Question

How long does a packed trimethylindium bed keep its outlet near saturation?

I am modelling a solid-precursor source in which hydrogen flows through a packed bed of trimethylindium held at 25 °C. The bed has length L = 10 cm and cross-section A = 10 cm². It is loaded evenly with 50 g of solid of molecular mass 160 amu. The total pressure is P = 100 kPa, and the volume flow at bed temperature and pressure is Q = 10 cm³/s. The hydrogen enters free of precursor.

For the rest I take assumed round values: a saturation pressure pₛ = 300 Pa, a mass-transfer coefficient k = 1 mm/s, and an initial sublimation area per bed volume a₀ = 800 m⁻¹. My model has plug flow, a dilute quasi-steady vapour, and a sublimation area proportional to the solid that remains at each place.

The process needs an outlet concentration of at least σ = 0.95 times the saturated value. When does the outlet fall below that, and how much solid is left at that moment? Can I just divide the charge by the initial delivery rate?

Answer

No. That division gives 71.8 h, whereas your model crosses the limit at 45.3 h with 37.4 % of the charge still in the bed. The division comes from keeping the sublimation area constant while the solid is consumed. I will follow that wrong route first, show how it betrays itself, and then repair it. All the numbers belong to the model with your assumed parameters; they are not measured properties of trimethylindium.

1. Premises and notation

Let z be the distance from the inlet and t the time since the flow began. Write c for the moles of vapour per gas volume, n for the moles of solid per bed volume, and a for the sublimation area per bed volume. At the start n = nₛ and a = a₀ everywhere. The superficial velocity is u = Q/A.

The premises are these. The bed has a uniform temperature θ and a uniform pressure. The solid stays where it was packed. The gas is ideal and moves in plug flow, with no axial diffusion. The vapour is dilute, so u is constant along the bed. It is quasi-steady, meaning that storage of vapour in the pores is left out of the balance. The solid sublimes at the rate k a (cₛ − c) per bed volume, with constant k and with cₛ = pₛ/(Rθ), where R is the gas constant.

What the gas gains in a thin slice, the solid in that slice loses:

    u ∂c/∂z = k a (cₛ − c)    (1)

    ∂n/∂t = −k a (cₛ − c)    (2)

The conditions are c = 0 at z = 0 and n = nₛ at t = 0.

Define the saturation s = c/cₛ and the remaining solid fraction m = n/nₛ. Measure distance in the transfer length λ = u/(k a₀) and time in τ = nₛ/(k a₀ cₛ):

    x = z/λ,    Z = L/λ = k a₀ L/u,    T = t/τ = k a₀ cₛ t/nₛ

The outlet is at x = Z, and T is a scaled time. Equations (1) and (2) become

    ∂s/∂x = (a/a₀)(1 − s)    (3)

    ∂m/∂T = −(a/a₀)(1 − s)    (4)

with s = 0 at x = 0 and m = 1 at T = 0. In these units the whole charge is Z, and the amount delivered is the integral of the outlet saturation over T.

Your inputs give

    u = 1 cm/s
    cₛ = 0.121 mol/m³
    nₛ = 3120 mol/m³
    λ = 1.25 cm
    Z = 8
    τ = 8.97 h

The mole fraction of precursor is at most pₛ/P = 0.30 %, and the pores can hold at most a fraction cₛ/nₛ = 3.9 × 10⁻⁵ of the charge as vapour.

2. The wrong attempt

This section is wrong from its first equation. Treat the area as a fixed property of the packing:

    a = a₀ at all x and T    (5, wrong)

Then (3) no longer contains the solid. It reads ∂s/∂x = 1 − s, and its solution is

    s = 1 − exp(−x)    (6, wrong)

The outlet sits at 1 − exp(−Z) = 0.9997 of saturation, independent of time. The bed delivers Q cₛ [1 − exp(−Z)] = 1.21 × 10⁻⁶ mol/s from a charge of 0.312 mol, so it is declared empty at

    T_w = Z/[1 − exp(−Z)]    (7, wrong)

This is T_w = 8.003, or 71.8 h. The wrong answer is therefore that the outlet stays above the limit for 71.8 h, stops abruptly, and leaves no solid behind.

3. The symptom

Two natural checks miss the mistake. A check on the fresh bed passes, because a does equal a₀ at T = 0. The overall mole balance passes too, because (7) was built from it.

Ask instead where the solid is. Putting (5) and (6) into (4) and integrating in time gives

    m = 1 − T exp(−x)    (8, wrong)

At the inlet this is m = 1 − T. It reaches zero at T = 1, after 8.97 h, and then goes negative. At the claimed end of the run the inlet has m = −7.00, and the solid content is negative for all x < ln T_w, which is the first 2.60 cm of the bed. At that same moment the outlet end has m = 0.997, in a bed that is supposed to be empty.

The integral of (8) over the bed does vanish at T_w, but it vanishes because negative solid upstream cancels real solid downstream. A negative amount of solid is the giveaway. A related sign is that (6) contains no time: left to itself, it would go on delivering vapour after the whole charge had been carried off.

4. The faulty line

The fault is (5). The balances (3) and (4) are sound, and the later steps follow from (5) correctly. But (5) keeps the inlet subliming at the full rate k a₀ cₛ while the solid there passes through zero. Your premise, that the area is proportional to the remaining solid, reads

    a = a₀ n/nₛ = a₀ m    (9)

With (9), the loss rate in (4) carries a factor m. The solid at each place then decays towards zero without crossing it, and the gas equation responds to the depletion.

It is tempting to keep (5) and just switch sublimation off wherever m has reached zero. Then (6) and (8) stand until T = 1. After that an empty zone extends from the inlet to x = T − 1, and downstream of it

    s = m = 1 − exp(T − 1 − x)

Substitution shows that this satisfies (3) and (4) with a = a₀, joins (6) and (8) at T = 1, and vanishes at the edge of the empty zone. The outlet is

    s_out = 1 − exp(T − 1 − Z),    1 ≤ T ≤ Z + 1    (10)

and it crosses σ at

    T_c = Z + 1 + ln(1 − σ)    (11)

This cut-off version has no negative solid. However, it solves a different problem, in which a nearly empty slice keeps all its original area. For your area law it is still wrong, and section 6 gives the amount.

5. The mended derivation

Insert (9) into (3) and (4):

    ∂s/∂x = m(1 − s)    (12)

    ∂m/∂T = −m(1 − s)    (13)

The two equations are now coupled. To separate them, introduce the amount of solid upstream of x:

    M(x, T) = ∫₀ˣ m(x′, T) dx′

Equation (12) says that ∂ ln(1 − s)/∂x = −m. With s = 0 at the inlet, it integrates to

    1 − s = exp(−M)    (14)

Adding (12) and (13) gives ∂m/∂T = −∂s/∂x. Integrate this from the inlet to x and use (14):

    ∂M/∂T = −s = exp(−M) − 1    (15)

This says that the solid upstream of a plane is lost at the rate at which vapour crosses the plane. At each fixed x it is an ordinary differential equation in T. Multiplying by exp(M) makes it linear:

    ∂[exp(M) − 1]/∂T = −[exp(M) − 1]

The fresh bed has M = x, so

    exp(M) = 1 + [exp(x) − 1] exp(−T)    (16)

Now (14) gives the vapour, and m = ∂M/∂x gives the solid:

    s = [exp(x) − 1]/[exp(x) + exp(T) − 1]    (17)

    m = exp(x)/[exp(x) + exp(T) − 1]    (18)

Setting x = Z in (17) gives the outlet saturation:

    s_out = [exp(Z) − 1]/[exp(Z) + exp(T) − 1]    (19)

This holds for any Z > 0 and T ≥ 0 under the premises of section 1 and the area law (9).

The symptom is gone. Since exp(T) ≥ 1, equation (18) keeps m between 0 and 1, and at the inlet it gives m = exp(−T). The wrong value 1 − T consists of the first two terms of the series of that exponential. At T = 0, equation (19) returns the fresh-bed value 1 − exp(−Z). By (15) the amount delivered up to time T is Z − M(Z, T), and by (16) M tends to zero at long times, so the bed delivers its charge Z and no more.

The exhaustion front. For T > 0, equation (18) can be rewritten as

    m = 1/[1 + exp(x_f − x)],    x_f = ln[exp(T) − 1]    (20)

This is a profile of fixed shape, depleted upstream and full downstream, with m = 1/2 at x_f. The midpoint enters the bed at T = ln 2. Its speed dx_f/dT = 1/[1 − exp(−T)] tends to 1, which in ordinary units is

    λ/τ = u cₛ/nₛ = 1.39 mm/h

The distance from m = 1/10 to m = 9/10 is 2λ ln 9 = 5.49 cm, in a bed 10 cm long. The limiting speed is independent of k a₀, while the width is inversely proportional to it.

The service time. Setting s_out = σ in (19) gives exp(T) = [exp(Z) − 1](1 − σ)/σ, so

    T_σ = ln[exp(Z) − 1] − ln[σ/(1 − σ)]    (21)

This requires σ ≤ 1 − exp(−Z), meaning that the fresh bed meets the limit, as yours does.

The solid left over. The fraction of the charge still in the bed is M(Z, T)/Z. By (14), at the moment of crossing it is

    φ = −ln(1 − σ)/Z    (22)

6. The size of the error

Here is the outlet saturation in the three treatments. The constant-area column is (6), the cut-off column is (10), or (6) before T = 1, and the mended column is (19).

    T    time (h)    constant area    cut-off    mended
    0    0           0.9997           0.9997     0.9997
    2    17.9        0.9997           0.9991     0.9975
    4    35.9        0.9997           0.9933     0.9820
    6    53.8        0.9997           0.9502     0.8808
    7    62.8        0.9997           0.8647     0.7310
    8    71.7        0.9997           0.6321     0.4999

Equation (21) gives T_σ = 5.06, a service time of 45.3 h. The midpoint of the front is then 6.31 cm from the inlet. By (22), 37.4 % of the charge remains, which is 18.7 g.

The constant-area answer, 71.8 h, is too long by 26.4 h, or 58.3 % of the correct time, and it misses the leftover solid altogether. If you ran the source until then, the outlet would be at 0.499 of saturation, about half the 0.9997 you were counting on.

The cut-off version gives 53.8 h from (11). Subtracting (21) from (11), its error is

    T_c − T_σ = 1 + ln{σ/[1 − exp(−Z)]}

That is 8.51 h, or 18.8 % of the correct time. By then the outlet has already dropped to 0.880 of saturation.

The mended curve sags first, crossing σ = 0.95 at 45.3 h while the other two are still above the limit. The plot shows the outlet saturation against time in the three treatments, for Z = 8 and τ = 8.97 h. All three curves enclose the same area, because each delivers the whole charge, but the mended one delivers the last 37.4 % of it below the limit, in a gradual decline with a long tail.

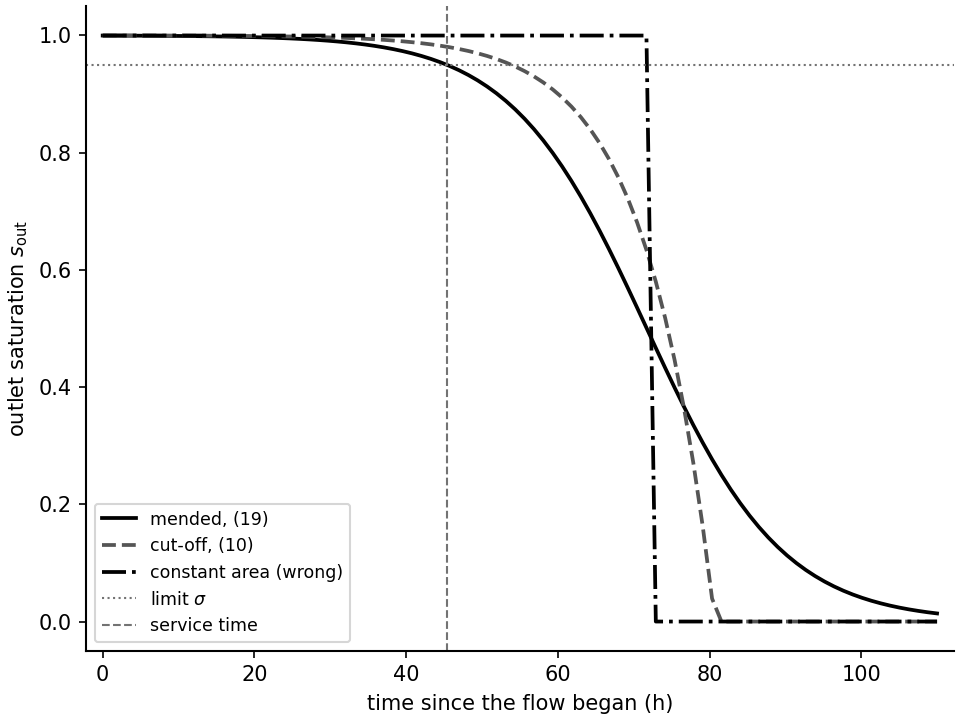

A longer bed does not remove the error in hours. From (7) and (21), T_w − T_σ tends to ln[σ/(1 − σ)] as Z grows, which is 26.4 h at your flow and packing. Nor does it change the leftover amount: by (22) that is φ nₛ A L = −nₛ A λ ln(1 − σ) moles, in which L has cancelled. With this flow, cross-section and packing, any bed long enough to meet the limit when fresh still holds 18.7 g when its outlet falls to 0.95 of saturation.